# What sets the sheet resistance of an implanted layer?

A thin n-type layer lies on a p-type background, with values close to those of nitrogen in 4H silicon carbide. The model assumes that all active donors are ionised. Three effects raise the sheet resistance $R_s$ above the dashed ideal: scattering by dopants, compensation by the background, and a solubility limit on active donors. Panel (b) shows them as A, B and C, but not in that order of naming necessarily.

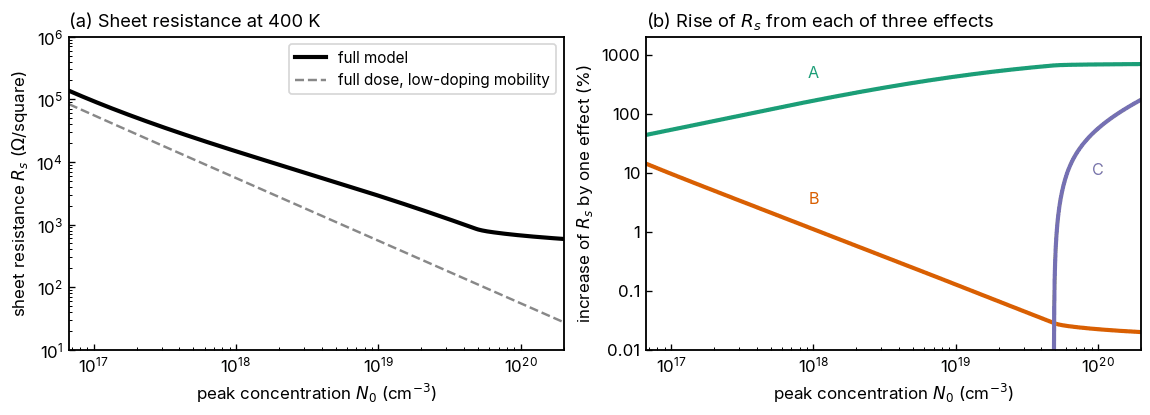

**1. Which curve belongs to the solubility limit?**

C. It alone has a threshold: no donors are lost until the peak concentration $N_0$ reaches the limit. B is compensation, a nearly fixed loss of electrons that matters less as donors are added. A is scattering, which grows with doping and is the largest effect across the whole range.

**2. From what peak concentration does compensation cost less than 1%?**

Follow B down to the 1% line: it gets there just above $10^{18}\ \mathrm{cm^{-3}}$. This doesn't make the junction itself negligible there. Its depletion zone, left out of the model, would remove a tenth of the carriers or more around this concentration and below.

**3. How do the effects combine at the right edge?**

They multiply. A rise of about 700% is a factor of 8, and one of about 170% is a factor of 2.7; B adds practically nothing. The product, $8 \times 2.7 \approx 22$, matches the gap between the two curves in panel (a). Adding the percentages would give a factor of only 9.7.

**4. Why does A level off just where C takes off?**

Beyond the limit, extra dopant no longer raises the highest active concentration; it only widens the region that has reached it. In this model, mobility depends on active dopants, so it hardly falls further. The black curve shows what the extra dopant still buys: from the kink to the right edge, four times the peak concentration lowers $R_s$ by only about 30%.

Time and hardware: the run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
